\section{Limits and scaling of logarithmic structural relaxation}

\subsection{Premises and dimensionless form}

Amorphous Si relaxes through independent, irreversible first-order events. An event with barrier $E$ has the rate $\nu e^{-E/kT}$, with one attempt rate $\nu$ for all barriers. At $t=0$ the spectrum is fully occupied and flat: each interval $dE$ between $E=0$ and the upper edge $E_m$ stores the heat $q\,dE$ per mole of Si atoms. The temperature $T$ is constant for $t>0$, and the material stays amorphous. The released heat $Q$ is counted positive:
\begin{equation}
Q(t)=q\int_0^{E_m}\left[1-\exp\left(-\nu t\,e^{-E/kT}\right)\right]dE .
\label{eq:heat}
\end{equation}

The six quantities $Q$, $q$, $kT$, $E_m$, $\nu$ and $t$ involve three independent dimensions: energy, time and amount of substance. They therefore form three independent groups,
\begin{equation}
S=\frac{Q}{qkT},\qquad \tau=\nu t,\qquad \varepsilon=\frac{E_m}{kT}.
\end{equation}
Thus $\nu$ and $t$ act through their product, and $Q$ is proportional to $q$ in every regime.

The substitution $x=\tau e^{-E/kT}$, for which $dE=-kT\,dx/x$, turns Eq.~(\ref{eq:heat}) into
\begin{equation}
S=\mathrm{Ein}(\tau)-\mathrm{Ein}(x_m),\qquad x_m=\tau e^{-\varepsilon},
\label{eq:scaled}
\end{equation}
where
\begin{equation}
\mathrm{Ein}(z)=\int_0^z\frac{1-e^{-x}}{x}\,dx
=\ln z+\gamma+\mathrm{E}_1(z),\qquad
\mathrm{E}_1(z)=\int_z^\infty\frac{e^{-x}}{x}\,dx .
\label{eq:ein}
\end{equation}
The second form follows by splitting the integral at $x=1$ and using
\begin{equation}
\gamma=\int_0^1\frac{1-e^{-x}}{x}\,dx-\int_1^\infty\frac{e^{-x}}{x}\,dx ,
\end{equation}
Euler's constant, $\gamma=$ 0.5772.

\subsection{Regimes of time and attempt rate}

\paragraph{Short times, $\tau\ll1$.} Expanding the exponential in Eq.~(\ref{eq:heat}) and integrating term by term gives
\begin{equation}
S=\tau\left(1-e^{-\varepsilon}\right)-\frac{\tau^2}{4}\left(1-e^{-2\varepsilon}\right)+O(\tau^3).
\label{eq:early}
\end{equation}
The heat starts linearly in time.

\paragraph{Logarithmic window, $1\ll\tau\ll e^{\varepsilon}$.} Here $x_m\ll1$, so $\mathrm{Ein}(x_m)=x_m+O(x_m^2)$. Integration by parts gives $\mathrm{E}_1(\tau)=(e^{-\tau}/\tau)[1-1/\tau+O(\tau^{-2})]$. Hence
\begin{equation}
Q\simeq qkT\left[\ln(\nu t)+\gamma+\frac{e^{-\nu t}}{\nu t}-\nu t\,e^{-E_m/kT}\right].
\label{eq:log}
\end{equation}
The first two terms are the logarithmic law. The third term is the leading correction from the lower edge, and the fourth is that from the upper edge. The law equals the heat below a sharp front at
\begin{equation}
E_*=kT\left[\ln(\nu t)+\gamma\right].
\end{equation}
Differentiating Eq.~(\ref{eq:scaled}) gives the heat release rate
\begin{equation}
\frac{dQ}{dt}=\frac{qkT}{t}\left(e^{-x_m}-e^{-\tau}\right),
\end{equation}
which reduces to $qkT/t$ in the window.

\paragraph{Exhaustion, $x_m\gg1$.} Since $\ln(\tau/x_m)=\varepsilon$, Eqs.~(\ref{eq:scaled}) and (\ref{eq:ein}) give
\begin{equation}
S=\varepsilon-\mathrm{E}_1(x_m)+\mathrm{E}_1(\tau).
\end{equation}
For $\varepsilon\gg1$ the leading approach to the stored heat is
\begin{equation}
Q\simeq qE_m-qkT\,\frac{e^{-x_m}}{x_m}.
\end{equation}

\subsection{Regimes of temperature and spectral width}

For $kT\ll E_m$ at fixed $\tau$, $x_m$ tends to zero and
\begin{equation}
Q\simeq qkT\left[\mathrm{Ein}(\tau)-\tau e^{-E_m/kT}\right].
\end{equation}
The leading term is proportional to $T$ and independent of $E_m$.

For $kT\gg E_m$ at fixed $\tau$, expansion of the integrand about $E=0$ gives
\begin{equation}
Q\simeq qE_m\left(1-e^{-\tau}\right)-\frac{qE_m^2}{2kT}\,\tau e^{-\tau}.
\label{eq:narrow}
\end{equation}
The leading term is a single exponential with time constant $1/\nu$. The same two expansions describe a wide and a narrow spectrum at fixed temperature.

\subsection{Crossovers}

For $\varepsilon\gg1$ the early line $S=\tau$ and the logarithmic line $S=\ln\tau+\gamma$ do not meet, because $\tau-\ln\tau\ge1>\gamma$. Their separation is smallest at $\tau=1$, which defines the early crossover $t_0=1/\nu$. The logarithmic line meets the exhausted value $S=\varepsilon$ at
\begin{equation}
t_m=\frac{1}{\nu}\exp\left(\frac{E_m}{kT}-\gamma\right).
\label{eq:tm}
\end{equation}
There $x_m=e^{-\gamma}$, and for $\varepsilon\gg1$ the heat still missing is $qkT\,\mathrm{E}_1(e^{-\gamma})=$ 0.492 $qkT$. The window has the logarithmic width $\ln(t_m/t_0)=\varepsilon-\gamma$. At fixed time with $\tau\gg1$, the same intersection gives the crossover temperature
\begin{equation}
T_m=\frac{E_m}{k[\ln(\nu t)+\gamma]} .
\end{equation}

Over what range of times does the logarithmic law describe a spectrum of finite width? The plot shows the full scaled heat $S$ of Eq.~(\ref{eq:scaled}) against $\tau$ for fixed $\varepsilon=$ 5, 10 and 15, together with the logarithmic line $\ln\tau+\gamma$. All three curves join the line soon after $\tau=1$, and each bends away from it near its own $\nu t_m$ towards the exhausted value $S=\varepsilon$, so the window lengthens with $\varepsilon$.

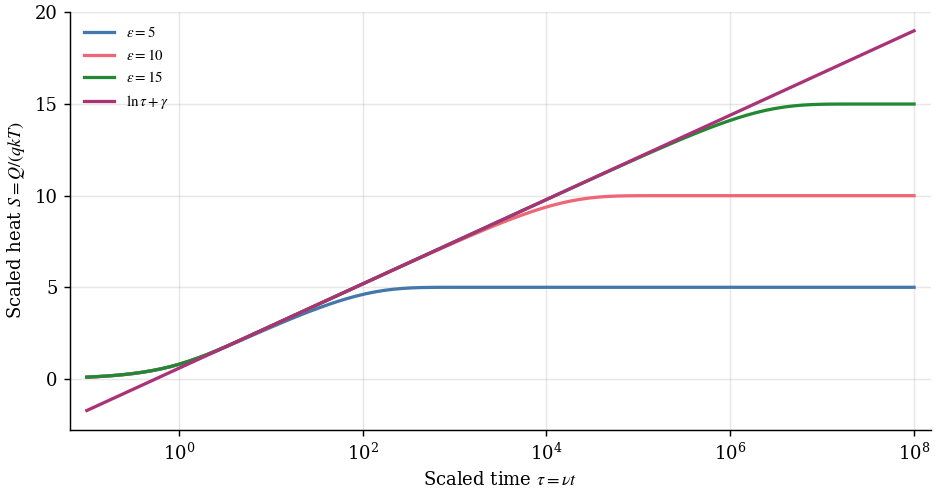

\subsection{Self-implanted amorphous Si: one hour at 500 K}

The model takes the assumed values $\nu=$ 10 per picosecond, $E_m=$ 2.5 eV and $q=$ 1500 J/(mol eV). With $t=$ 3600 s, the numbers are:

\begin{center}
\begin{tabular}{ll}
\hline
Quantity & Model value \\
\hline
$kT$ & 43.1 meV \\
$\ln(\nu t)$ & 38.1 \\
$E_*$ & 1.67 eV \\
$Q$ & 2.50 kJ/mol \\
$Q/(qE_m)$ & 66.7 \% \\
$\log_{10}x_m$ & −8.64 \\
$\log_{10}(t_m/1\,\mathrm{s})$ & 11.9 \\
$T_m$ for the same time & 750 K \\
\hline
\end{tabular}
\end{center}

The hold lies inside the logarithmic window: $\tau\gg1$ and $x_m\ll1$. Within it, a tenfold increase of either $t$ or $\nu$ adds $qkT\ln10=$ 0.149 kJ/mol to the released heat.